Dear colleague,

The carbon activity that you infer from the CO/CO₂ couple of your cold-mixed feed, divided by the one you infer from CO, H₂ and H₂O, equals the equilibrium constant of the water-gas shift divided by its actual quotient. I derive this below and use it to answer one question in five forms: if you change a single condition in the furnace, in which direction and by how much do the two activities and their ratio move?

## Premises and result

I take a wafer carrying a film of pure carbon in a furnace at temperature $T$ and total pressure $P$. The model gas is an ideal mixture of the four species CO, CO₂, H₂ and H₂O. It is mixed cold and does not react while it is heated, so it reaches the film with the mole fractions $x_i$ of the feed. The fifth change will lift this last premise.

Partial pressures are written as pure numbers, $p_i=x_iP/p^\circ$, with $p^\circ$ = 100 kPa. The chemical potentials of the gases are $\mu_i=\mu_i^\circ(T)+RT\ln p_i$, where $R$ is the gas constant. The film is the standard state of carbon, and its chemical potential $\mu_\mathrm{C}^\circ(T)$ is taken to be independent of pressure. Carbon at activity $a$ has $\mu_\mathrm{C}=\mu_\mathrm{C}^\circ+RT\ln a$.

Three reactions enter, the Boudouard reaction B, the hydrogen reduction H and the shift w:

$$\begin{aligned}
\text{B:}&\quad 2\,\mathrm{CO}=\mathrm{C}+\mathrm{CO_2},\\
\text{H:}&\quad \mathrm{CO}+\mathrm{H_2}=\mathrm{C}+\mathrm{H_2O},\\
\text{w:}&\quad \mathrm{CO}+\mathrm{H_2O}=\mathrm{CO_2}+\mathrm{H_2}.
\end{aligned}$$

Each has an equilibrium constant $K=\exp(-\Delta G^\circ/RT)$, with $\Delta$ meaning right side minus left side. The shift is B minus H, so $K_w=K_B/K_H$, and the standard reaction enthalpies obey $\Delta H_w=\Delta H_B-\Delta H_H$.

Adding up the chemical potentials gives the reaction Gibbs energies $\Delta G_B=RT\ln(a/a_B)$ and $\Delta G_H=RT\ln(a/a_H)$, where

$$a_B=K_B\,\frac{p_\mathrm{CO}^2}{p_\mathrm{CO_2}},\qquad a_H=K_H\,\frac{p_\mathrm{CO}\,p_\mathrm{H_2}}{p_\mathrm{H_2O}}.\tag{1}$$

These are your two inferred activities: each is the value of $a$ at which its own reaction would be at equilibrium. The film has $a=1$. By the second law, a reaction can deposit carbon on it when its inferred activity exceeds 1, and can etch it when that activity is below 1. I use "deposit" and "etch" for these directions, since the model contains no rates.

Dividing the two expressions in (1) cancels one power of $p_\mathrm{CO}$ and leaves the result:

$$r\equiv\frac{a_B}{a_H}=\frac{K_w}{Q_w},\qquad Q_w=\frac{p_\mathrm{CO_2}\,p_\mathrm{H_2}}{p_\mathrm{CO}\,p_\mathrm{H_2O}}.\tag{2}$$

The Gibbs energy of the shift is therefore

$$\Delta G_w=\Delta G_B-\Delta G_H=-RT\ln r.\tag{3}$$

The two activities agree if and only if the shift is at equilibrium. When $r>1$ the shift is driven forward, toward CO₂ and H₂.

## The starting point

Let your furnace be at $T$ = 900 K and $P$ = 100 kPa. Let the feed have mole fractions 0.25 of CO, 0.10 of CO₂, 0.35 of H₂ and 0.30 of H₂O. For the model I assume $K_B$ = 6 and $K_H$ = 2.5 at this temperature. I also assume temperature-independent enthalpies $\Delta H_B$ = −170 kJ/mol and $\Delta H_H$ = −135 kJ/mol. All the numerical results below belong to this model.

The assumed values give $K_w$ = 2.40, and the feed has $Q_w$ = 0.467, so (2) predicts $r$ = 5.14. Equation (1) gives $a_B$ = 3.75 and $a_H$ = 0.729, which stand in that ratio.

The two couples thus point in opposite directions: B deposits and H etches. One mole of carbon laid down by B and removed by H leaves the film as it was and amounts to one mole of shift. By (3) this cycle lowers the Gibbs energy by 12.3 kJ per mole of carbon passed through the film. Each change below begins afresh from this starting point.

## 1. You double the total pressure

**Reasoning.** B and H each remove one net mole of gas, so both activities in (1) are proportional to $P$. The shift conserves the number of gas molecules, so $P$ cancels from $Q_w$. Both activities should double, and their ratio should stay where it is.

**Calculation.** At 200 kPa, equation (1) gives $a_B$ = 7.50 and $a_H$ = 1.46, with $r$ = 5.14. Both reactions now deposit, although they disagree about the activity by the same factor as before.

Reaction B reverses at the pressure $P/a_B$ and H at $P/a_H$, where $P$, $a_B$ and $a_H$ are the starting values. The couples therefore oppose each other between 26.7 and 137 kPa. The upper limit of this window is $r$ times the lower.

## 2. You double one flow

**Reasoning.** Multiply the molar flow of species $j$ by $f$, holding the other flows and the total pressure fixed. The total flow grows by the factor

$$D=1+(f-1)\,x_j.\tag{4}$$

The fraction $x_j$ becomes $fx_j/D$, and every other fraction becomes $x_i/D$. Each activity is of first degree in the partial pressures taken together, so each acquires a dilution factor $1/D$. It also acquires $f$ raised to the power with which species $j$ appears in (1). The dilution cancels from the ratio, and $f=2$ gives these predictions:

| Flow doubled | Factor on $a_B$ | Factor on $a_H$ | Factor on $r$ |
|---|---|---|---|
| CO | $4/D$ | $2/D$ | $2$ |
| CO₂ | $1/(2D)$ | $1/D$ | $1/2$ |
| H₂ | $1/D$ | $2/D$ | $1/2$ |
| H₂O | $1/D$ | $1/(2D)$ | $2$ |

Since $1<D<2$, the factors $4/D$ and $2/D$ are increases, and the other factors on the activities are decreases. More of a reactant of the shift raises $r$, and more of a product lowers it.

**Calculation.** Inserting the new mole fractions in (1) gives:

| Flow doubled | $D$ | $a_B$ | $a_H$ | $r$ |
|---|---|---|---|---|
| None | 1 | 3.75 | 0.729 | 5.14 |
| CO | 1.25 | 12 | 1.17 | 10.3 |
| CO₂ | 1.10 | 1.70 | 0.663 | 2.57 |
| H₂ | 1.35 | 2.78 | 1.08 | 2.57 |
| H₂O | 1.30 | 2.88 | 0.280 | 10.3 |

Doubling either CO or H₂ makes both reactions deposit, although the first doubles $r$ and the second halves it. Doubling CO₂ or H₂O leaves the reactions opposed.

By (2) you can make the couples agree by multiplying either the CO₂ flow or the H₂ flow by the starting value of $r$. With CO₂, which is absent from $a_H$, the common activity is $a_H/D$ = 0.516. With H₂, which is absent from $a_B$, it is $a_B/D$ = 1.53. Each $D$ follows from (4) with $f=r$. The first mixture etches and the second deposits, so agreement of the couples does not by itself decide the fate of the film.

## 3. You raise the temperature by 50 K

**Reasoning.** At fixed composition and total pressure the partial pressures do not change, so the whole response lies in the equilibrium constants. The van 't Hoff equation and (2) give

$$\frac{d\ln a_B}{dT}=\frac{\Delta H_B}{RT^2},\qquad \frac{d\ln a_H}{dT}=\frac{\Delta H_H}{RT^2},\qquad \frac{d\ln r}{dT}=\frac{\Delta H_w}{RT^2}.\tag{5}$$

Both assumed enthalpies are negative, so both activities fall. Their difference, $\Delta H_w$ = −35 kJ/mol, is also negative and is smaller in magnitude than either. The ratio should therefore fall too, but by a smaller fraction than either activity. Holding the last slope in (5) at its starting value predicts a factor of 0.771 on $r$.

**Calculation.** With constant enthalpies, integration of (5) from $T$ to $T'$ multiplies each quantity by

$$\exp\left[-\frac{\Delta H}{R}\left(\frac1{T'}-\frac1T\right)\right],\tag{6}$$

with its own $\Delta H$. At $T'$ = 950 K the factors are 0.302 for $a_B$, 0.387 for $a_H$ and 0.782 for $r$. The new values are $a_B$ = 1.13, $a_H$ = 0.282 and $r$ = 4.02, so the reactions remain opposed.

An activity with starting value $a$ reaches 1 where $1/T'=1/T+R\ln a/\Delta H$. This puts the reversal of H at 884.5 K and that of B at 955.6 K. Both reactions deposit below the first temperature, and both etch above the second.

## 4. You use a less stable carbon film

**Reasoning.** Replace the film by a form of carbon whose molar Gibbs energy is higher by an assumed $\delta$ = 5 kJ/mol, and refer the activities to this new film. B and H each produce one mole of carbon, so both standard reaction Gibbs energies rise by $\delta$. Both constants, and with them both activities, are multiplied by $\exp(-\delta/RT)$. No solid appears in the shift, so $r$ should not move.

**Calculation.** The common factor is 0.513. It gives $a_B$ = 1.92 and $a_H$ = 0.374, with $r$ = 5.14. Both reactions etch once $\delta$ exceeds $RT\ln a_B$ = 9.89 kJ/mol, evaluated with the starting activity. Because $\delta$ cancels from the ratio, you cannot reconcile the two couples by choosing another standard state for carbon.

## 5. You let the gas shift before it reaches the wafer

**Reasoning.** Suppose that an upstream catalyst at the same $T$ and $P$ promotes the shift without forming carbon. After an extent $\xi$ per mole of gas, the mole fractions $y_i$ are $x_i-\xi$ for CO and H₂O, and $x_i+\xi$ for CO₂ and H₂. Differentiating the logarithms of (1) and (2) gives

$$\begin{aligned}
\frac{d\ln a_B}{d\xi}&=-\frac{2}{y_\mathrm{CO}}-\frac{1}{y_\mathrm{CO_2}},\\
\frac{d\ln a_H}{d\xi}&=-\frac{1}{y_\mathrm{CO}}+\frac{1}{y_\mathrm{H_2}}+\frac{1}{y_\mathrm{H_2O}},\\
\frac{d\ln r}{d\xi}&=-\sum_i\frac{1}{y_i}.
\end{aligned}\tag{7}$$

Thus $a_B$ and $r$ fall throughout the forward shift. The sign for $a_H$ depends on the composition, because the loss of CO lowers it while the conversion of H₂O into H₂ raises it.

For your feed the three starting slopes are −18, 2.19 and −20.2, in the order of (7). Most of the gap should therefore close through a fall of $a_B$, with a smaller rise of $a_H$. Holding the slopes constant predicts agreement at $\xi$ = 0.0811 and a common activity of 0.871, so I expect the shifted gas to etch.

**Calculation.** The condition $r=1$ reads

$$(x_\mathrm{CO_2}+\xi)(x_\mathrm{H_2}+\xi)=K_w(x_\mathrm{CO}-\xi)(x_\mathrm{H_2O}-\xi).$$

Since $r$ decreases steadily to zero as CO or H₂O runs out, there is one root with all fractions positive. It is

$$\xi_*=\frac{2\gamma}{\beta+\sqrt{\beta^2-4(K_w-1)\gamma}},\tag{8}$$

where

$$\beta=K_w(x_\mathrm{CO}+x_\mathrm{H_2O})+x_\mathrm{CO_2}+x_\mathrm{H_2},\qquad \gamma=K_w\,x_\mathrm{CO}\,x_\mathrm{H_2O}-x_\mathrm{CO_2}\,x_\mathrm{H_2}.$$

For your feed $\xi_*$ = 0.0881, and (1) gives:

| Extent | $a_B$ | $a_H$ | $r$ |
|---|---|---|---|
| $0$ | 3.75 | 0.729 | 5.14 |
| $\xi_*/2$ | 1.77 | 0.793 | 2.23 |
| $\xi_*$ | 0.837 | 0.837 | 1 |

The common activity $a_*$ is below 1, as predicted. The catalyst has turned B from depositing to etching without changing the elemental composition of the gas.

The steep fall of $a_B$ closes most of the gap between the two activities, plotted here against the extent $\xi$ for your feed at 900 K and 100 kPa. It crosses the film's activity of 1 at $\xi$ = 0.0778, so B reverses before the shift reaches equilibrium. Meanwhile $a_H$ rises only slightly and stays below 1, and the curves meet at $\xi_*$ with $a_*$ = 0.837.

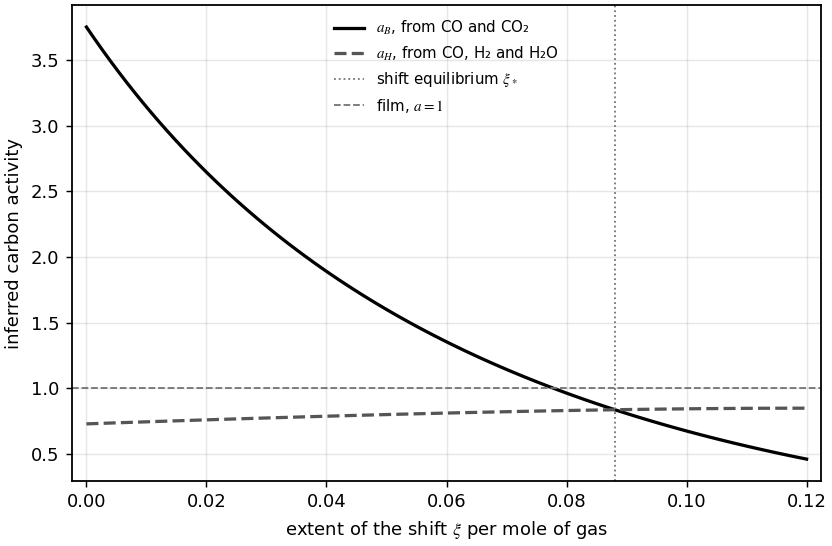

Here $a_*$ lies between the two starting activities, but (7) allows $a_H$ to fall as well when CO is scarce. Take a second feed with fractions 0.05 of CO, 0.01 of CO₂, 0.54 of H₂ and 0.40 of H₂O. It starts with $a_B$ = 1.50 and $a_H$ = 0.169, and the starting slope of $\ln a_H$ is −15.6. Equations (8) and (1) give $a_*$ = 0.0883, which is below both starting values.

A lower bound that holds for both feeds comes from the combination $a_H/r=a_H^2/a_B$. By (7),

$$\frac{d\ln(a_H/r)}{d\xi}=\frac{1}{y_\mathrm{CO_2}}+\frac{2}{y_\mathrm{H_2}}+\frac{2}{y_\mathrm{H_2O}}>0.$$

This combination rises during the forward shift while $a_B$ falls, and both equal $a_*$ when $r=1$. For any feed of the model with $r>1$, the starting values therefore confine the activity after the shift to

$$a_H\,\frac{Q_w}{K_w}<a_*<a_H\,\frac{K_w}{Q_w}=a_B.$$

The lower bound is 0.142 for your feed and 0.0190 for the second one. The shift imbalance that separates your two inferred activities thus also limits the effect of the catalyst: $a_*$ lies within a factor $K_w/Q_w$ of the $a_H$ that you infer from the cold mixture.